The Coulson–Fischer pair function when the two centres are not equivalent

1. Conventions and premises

Two electrons occupy the space spanned by two real, normalised orbitals a and b, one on each centre, with overlap S = ⟨a|b⟩ and 0 ≤ S < 1. In H₂ these are the 1s orbitals. In a model of a Si–Si dimer on Si(100) they are the two dangling-bond orbitals that form the π bond, and all other electrons belong to a fixed core.

A product such as ab stands for a(1)b(2). The spatial factor of a singlet is symmetric in the two electrons, so three functions span the singlets:

cov = ab + ba,  ion = aa + bb,  pol = aa − bb.  (1)

Premise A: the nuclei are fixed and the orbital space is that of a and b.

Premise B: the centres are equivalent. A reflection that exchanges a and b leaves the Hamiltonian unchanged.

A is kept throughout. B is the assumption to be dropped: a tilted dimer, with one atom higher than the other, has no such reflection.

The orthonormal even and odd orbitals are

g = (a + b)/√(2(1 + S)),  u = (a − b)/√(2(1 − S)).  (2)

Multiplying out,

gg = (ion + cov)/(2(1 + S)),
uu = (ion − cov)/(2(1 − S)),
gu + ug = pol/√(1 − S²).  (3)

2. The result, and where premise B enters

Step 1, algebra. The Coulson–Fischer orbitals are φ₁ = a + εb and φ₂ = b + εa, with real ε. Their singlet-coupled product is

φ₁φ₂ + φ₂φ₁ = (1 + ε²)(cov + λ ion),  λ = 2ε/(1 + ε²).  (4)

Both have the squared norm 1 + ε² + 2εS. Their overlap after normalisation is

S_CF = [S(1 + ε²) + 2ε]/(1 + ε² + 2εS).  (5)

In terms of (2), φ₁ and φ₂ are (1 + ε)√((1 + S)/2) g ± (1 − ε)√((1 − S)/2) u. The cross terms cancel in the singlet product, which is therefore proportional to gg − κ uu with

κ = (1 − ε)²(1 − S)/[(1 + ε)²(1 + S)] = (1 − S_CF)/(1 + S_CF).  (6)

Step 1 makes no use of the Hamiltonian.

Step 2, symmetry. A general singlet with a nonzero covalent part is

Ψ ∝ cov + λ ion + μ pol.  (7)

It has two free ratios, while (4) has one parameter. Under the reflection cov and ion are even and pol is odd. With premise B the Hamiltonian has no matrix element between even and odd functions, so an even ground state has μ = 0. This is where B enters.

Step 3, range. As ε runs from −1 to 1, λ rises from −1 to 1. Every even singlet with |λ| < 1 is thus reached, with

ε = λ/(1 + √(1 − λ²)).

The three steps together show that (4) is the full minimal-basis pair function, provided the ground state is even and has |λ| < 1. Section 4 verifies both conditions for the Hamiltonian used here. Without B, steps 1 and 3 stand and step 2 is lost.

3. A Hamiltonian with unequal centres

Use the orthonormal site orbitals A = (g + u)/√2 and B = (g − u)/√2, which reduce to a and b at S = 0. The model is defined by three statements.

• The one-electron elements are h_AA = −Δ/2, h_BB = +Δ/2 and h_AB = −t, with t > 0. For Δ > 0 site A is the lower in energy.
• Two electrons in the same site orbital repel by U > 0 more than two electrons in different ones. The latter repulsion is absorbed in the zero of energy. Two-electron integrals that contain the overlap density of A and B are set to zero.
• S, t and U do not depend on Δ.

Premise B is then the statement Δ = 0. An orthonormal singlet basis is

C = (AB + BA)/√2 = (gg − uu)/√2,
I = (AA + BB)/√2 = (gg + uu)/√2,
P = (AA − BB)/√2 = (gu + ug)/√2.  (8)

The configurations AA and BB have energies U − Δ and U + Δ, and each couples to C through −√2 t. Hence

H_CC = 0,  H_II = H_PP = U,  H_CI = −2t,  H_IP = −Δ,  H_CP = 0.  (9)

The asymmetry appears in a single element, which links the even ionic function to the odd one. The triplet AB − BA has energy 0 for every Δ.

In the basis C, AA, BB the couplings are negative and connect all three functions. By the Perron–Frobenius theorem the lowest singlet is nondegenerate and has positive amplitudes on all three. Write it as

Ψ = C + xI + yP,  x > |y|.

By the variational principle its energy E lies below both 0 and U − |Δ|. It is therefore the ground state, and the singlet–triplet gap is −E. Define W = U − E, so that W > U and W > |Δ|. The three rows of the eigenvalue equation give

x = −E/(2t),  y = xΔ/W,  x(W − Δ²/W) = 2t.  (10)

Eliminating x leaves the cubic

E(W² − Δ²) + 4t²W = 0.  (11)

Its lowest root, inserted in (10), is called the full solution below.

To return to the orbitals a and b, first use (8):

√2 Ψ = (1 + x) gg − (1 − x) uu + y(gu + ug).  (12)

By (3) the coefficients of cov, ion and pol in (12) are (1 − xS)/(1 − S²), (x − S)/(1 − S²) and y/√(1 − S²). Take xS ≠ 1, so that the covalent part is nonzero. Comparison with (7) gives

λ = (x − S)/(1 − xS),  μ = y√(1 − S²)/(1 − xS).  (13)

By (10) y is nonzero whenever Δ is, and so is μ. No value of ε in (4) then gives the ground state.

4. Zeroth order: equivalent centres

At Δ = 0 the odd function P decouples, with energy U. The even block has the lower root

E₀ = (U − R)/2,  R = √(U² + 16t²).

Since E₀ < 0 < U, the ground state is even. Let D be the energy from the ground state to P:

D = U − E₀ = (U + R)/2,  x₀ = 2t/D.  (14)

From E₀ = −2tx₀ follow the relations

E₀ = −x₀²D,  U = (1 − x₀²)D,  R = (1 + x₀²)D.  (15)

Because U > 0, 0 < x₀ < 1. Then λ₀ = (x₀ − S)/(1 − x₀S) has |λ₀| < 1, as step 3 requires. From here on ε means the value that belongs to λ₀.

Equation (12) gives κ₀ = (1 − x₀)/(1 + x₀). Comparison with (6) shows that x₀ is the Coulson–Fischer overlap of the symmetric bond. The weight of I in the normalised state is

w = x₀²/(1 + x₀²).

The choice ε = 1 gives the closed shell gg, with energy U/2 − 2t. Optimising ε lowers this by

G = U/2 − 2t − E₀ = R/2 − 2t.

G is the scale against which the energy correction will be measured.

5. The first correction

The small parameter is δ = Δ/D. Put x = x₀(1 + z). Then (10) and (15) give E = E₀(1 + z) and W = D(1 + x₀²z), and the last of equations (10) becomes

(1 + x₀²)z + x₀²z² = δ²(1 + z)/(1 + x₀²z).  (16)

The root that vanishes at δ = 0 is a power series in δ². The right side is δ²[1 + (1 − x₀²)z + …]. Matching the terms in δ² and δ⁴,

z = [δ²/(1 + x₀²)] [1 + cδ² + O(δ⁴)],
c = (1 − x₀² − x₀⁴)/(1 + x₀²)².  (17)

Wave function. The even amplitude x changes at second order. The odd amplitude appears at first order:

y = x₀δ + O(δ³),
μ = x₀δ√(1 − S²)/(1 − x₀S) + O(δ³).  (18)

This is the first correction to the pair function. Its weight in the normalised state is y²/(1 + x² + y²), which is wδ² to leading order. No function of the form (4) contains any of it.

Energy. From E = E₀(1 + z) and (15),

E₀ − E = (wΔ²/D) [1 + cδ² + O(δ⁴)].  (19)

The element H_IP contributes nothing to the energy of a function without a P component. The best energy of the form (4) therefore stays at E₀, with the same ε, for every Δ. Equation (19) is thus the energy error made by keeping the one-parameter form.

Charge. Let n_A and n_B be the populations of the orthonormal site orbitals. The number of electrons moved to A is

q = (n_A − n_B)/2 = 2xy/(1 + x² + y²).

The Δ term of the Hamiltonian is −Δ(n_A − n_B)/2, so the Hellmann–Feynman theorem gives q = −dE/dΔ. From (19),

q = 2wδ [1 + 2cδ² + O(δ⁴)].  (20)

The one-parameter form gives q = 0.

The derivative of c with respect to x₀² is −(3 + x₀²)/(1 + x₀²)³. So c falls from 1 to −1/4 as x₀ goes from 0 to 1, and |c| < 1. Relative to the leading term, the next term is smaller than δ² in (19) and smaller than 2δ² in (20).

With D = 2t/x₀ the leading charge transfer can be written

q = [x₀³/(1 + x₀²)] Δ/t.

The bracket rises with x₀ and tends to 1/2 as U → 0. At fixed Δ/t, a bond with a smaller Coulson–Fischer overlap is less polarised.

6. The corrected orbitals

Give each orbital its own parameter: φ₁ = a + ε₁b and φ₂ = b + ε₂a. Then

φ₁φ₂ + φ₂φ₁ = (1 + ε₁ε₂) cov + 2ε₂ aa + 2ε₁ bb.

This has the form (7), with

λ = (ε₁ + ε₂)/(1 + ε₁ε₂),  μ = (ε₂ − ε₁)/(1 + ε₁ε₂).  (21)

To invert, define r = √(1 − λ² + μ²). For |ε₁ε₂| < 1, (21) gives r = (1 − ε₁ε₂)/(1 + ε₁ε₂), so that 1 + r = 2/(1 + ε₁ε₂). Hence

ε₁ = (λ − μ)/(1 + r),  ε₂ = (λ + μ)/(1 + r).  (22)

The orbitals are real if r² > 0. From (13),

r² = (1 − S²)(1 − x² + y²)/(1 − xS)².

From (10), x² − y² = x²(1 − Δ²/W²) = 2tx/W = −E/W. Therefore

1 − x² + y² = U/W > 0.  (23)

With repulsive U, two real orbitals reproduce the full pair function at unequal centres too. What is lost with premise B is the equality ε₁ = ε₂.

Write ε₁ = ε_m − η and ε₂ = ε_m + η. At first order λ and r keep their symmetric values, and (18) and (22) give

η = x₀δ√(1 − S²)/[(1 − x₀S)(1 + √(1 − λ₀²))].  (24)

For Δ > 0, η is positive. The orbital on the centre of higher energy gains amplitude on the other centre, and the orbital on the centre of lower energy has its mixing coefficient reduced by the same amount. For x₀ ≠ S the relative splitting is

η/ε = δ x₀√(1 − S²)/(x₀ − S),

which equals δ at S = 0.

The mean ε_m moves at second order. By (13) and (17), λ changes by

ℓ = (1 − S²)x₀δ²/[(1 + x₀²)(1 − x₀S)²].

The first of equations (21) reads λ(1 + ε_m² − η²) = 2ε_m. Its second-order terms give

ε_m − ε = [(1 + ε²)ℓ − λ₀η²]/[2(1 − λ₀ε)].  (25)

7. The overlap and κ

Reversing the sign of one orbital leaves the state unchanged, so from here on S_CF denotes the magnitude of the normalised overlap. With two parameters it is

S_CF = |S(1 + ε₁ε₂) + ε₁ + ε₂|/√[(1 + ε₁² + 2ε₁S)(1 + ε₂² + 2ε₂S)].

A shorter form follows from the natural orbitals. In the basis g, u the coefficient matrix of (12) has diagonal elements x + 1 and x − 1 and off-diagonal element y. Its eigenvalues are x ± ρ, with ρ = √(1 + y²). Its eigenvectors are

g′ = g cos θ + u sin θ,  u′ = −g sin θ + u cos θ,  tan 2θ = y.

By (23), ρ > x, so the eigenvalues have opposite signs. Thus Ψ ∝ g′g′ − κ u′u′ with κ = (ρ − x)/(ρ + x) > 0. The natural occupations are 2/(1 + κ²) and 2κ²/(1 + κ²).

This function is the singlet product of g′ + √κ u′ and g′ − √κ u′. A quadratic form in two variables factorises uniquely, up to the order and scale of the factors, so these are φ₁ and φ₂ up to normalisation and sign. The normalised overlap of the two factors is (1 − κ)/(1 + κ), which is positive because x > 0. Hence

κ = (1 − S_CF)/(1 + S_CF),  S_CF = x/√(1 + y²).  (26)

The relation between κ and S_CF in (6) holds without premise B, once κ is referred to the natural orbitals.

At first order, θ = x₀δ/2 and κ is unchanged. Both Coulson–Fischer orbitals turn through the same angle in the g, u plane, which preserves their overlap. At second order, inserting (17) and (18) in (26),

S_CF = x₀ [1 + δ²(1 − x₀²)(2 + x₀²)/(2(1 + x₀²)) + O(δ⁴)],
κ = κ₀ [1 − δ²x₀(2 + x₀²)/(1 + x₀²) + O(δ⁴)].  (27)

The asymmetry raises the overlap and lowers κ. This trend holds beyond the series. From (23) and (26),

1 − S_CF² = U/[W(1 + y²)].  (28)

For Δ > 0, dE/dΔ = −q < 0, so x and W rise with Δ. By (10), Δ²/W² = 1 − 2t/(xW) rises too, and with it y = xΔ/W. The right side of (28) therefore falls steadily, and it is less than U/Δ. As Δ → ∞, S_CF → 1, κ → 0 and θ → π/4. The bond pair becomes the lone pair AA.

8. Size of the correction in a model Si(100) dimer

Take the assumed parameters t = 0.4 eV, U = 1.5 eV and S = 0.2 for the π bond. Represent the tilt by an assumed site-energy difference Δ = 0.6 eV. All results in this section belong to this model.

The symmetric dimer has

E₀ = −0.347 eV,  D = 1.85 eV,  G = 0.297 eV,
x₀ = 0.433,  w = 0.158,  λ₀ = 0.255,  ε = 0.130.

The tilt gives δ = 0.325. The full solution is E = −0.379 eV, x = 0.474, y = 0.151, which satisfies xS < 1.

In the table, "leading" means the first nonvanishing correction, from (18)–(20), (24), (25) and (27). "Full" means (10) and (11), followed by (13), (22) and (26).

Quantity | order in δ | with premise B | leading | full
μ | 1 | 0 | 0.151 | 0.164
η | 1 | 0 | 0.0768 | 0.0833
q | 1 | 0 | 0.103 | 0.115
weight of P | 2 | 0 | 0.0167 | 0.0184
E₀ − E (meV) | 2 | 0 | 30.8 | 32.6
ε_m | 2 | 0.130 | 0.152 | 0.154
S_CF | 2 | 0.433 | 0.467 | 0.469
κ | 2 | 0.395 | 0.362 | 0.362

Orbitals. The first-order splitting η is 59 percent of ε. The full parameters are ε₁ = 0.0706 and ε₂ = 0.237, which differ by more than a factor of three. These parameters depend on the assumed S. At given t, U and Δ the quantities E, q, S_CF and κ do not, since S is absent from (10), (11) and (26).

How far do the two mixing parameters move apart as the asymmetry grows? The plot shows ε₁ and ε₂ against Δ at t = 0.4 eV, U = 1.5 eV and S = 0.2, from the full solution and from ε_m ∓ η with the expansions (24) and (25). Starting from the common value ε = 0.130, ε₁ falls towards zero while ε₂ rises ever more steeply; the expansion follows both closely up to about the model value Δ = 0.6 eV and increasingly underestimates their splitting beyond it.

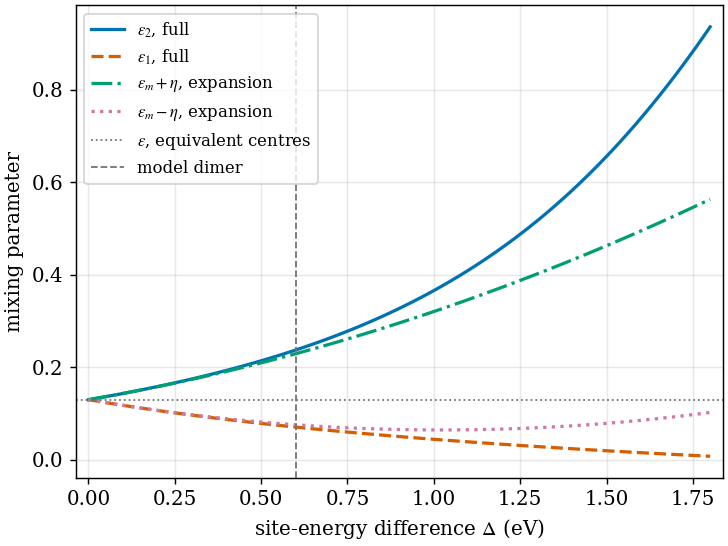

Pair function. The component that (4) cannot hold has a weight of 1.8 percent. The charge transfer is linear in the amplitude of that component and reaches 0.115 electron.

Energy. The one-parameter form misses 32.6 meV, which is 11 percent of G. The singlet–triplet gap grows by the same amount of energy, or 9.4 percent of its symmetric value.

Natural occupation. The smaller occupation falls from 0.270 to 0.231.

Next order. Here c = 0.551, so the next terms of (19) and (20) are 5.8 and 12 percent of the leading ones. Including them gives E₀ − E = 32.6 meV and q = 0.115. Both lie within one percent of the full values.

The dependence on the asymmetry follows from three further assumed values of Δ, at the same t and U:

Δ (eV) | δ | q, leading | q, full | E₀ − E, leading (meV) | E₀ − E, full (meV) | S_CF, full
0.2 | 0.108 | 0.0342 | 0.0347 | 3.42 | 3.45 | 0.437
0.6 | 0.325 | 0.103 | 0.115 | 30.8 | 32.6 | 0.469
1.2 | 0.650 | 0.205 | 0.306 | 123 | 153 | 0.585
1.8 | 0.975 | 0.308 | 0.584 | 277 | 419 | 0.762

In the first row the leading terms lie within two percent of the full values. In the last row δ is close to 1 and the leading term gives less than two thirds of the charge transfer. There the energy missed by the one-parameter form exceeds G, the whole gain from optimising ε in the symmetric bond.

9. Range of validity

Equations (4)–(6) and (21) are identities for real orbitals. The full solution, the reality condition (23) and the relations (26) and (28) rest on premise A and the Hamiltonian (9), with t > 0 and U > 0, and hold for any Δ. The parameters (22) need xS ≠ 1 in addition. Equations (17)–(20), (24), (25) and (27) are expansions about equivalent centres and need |Δ| small compared with D = (U + √(U² + 16t²))/2.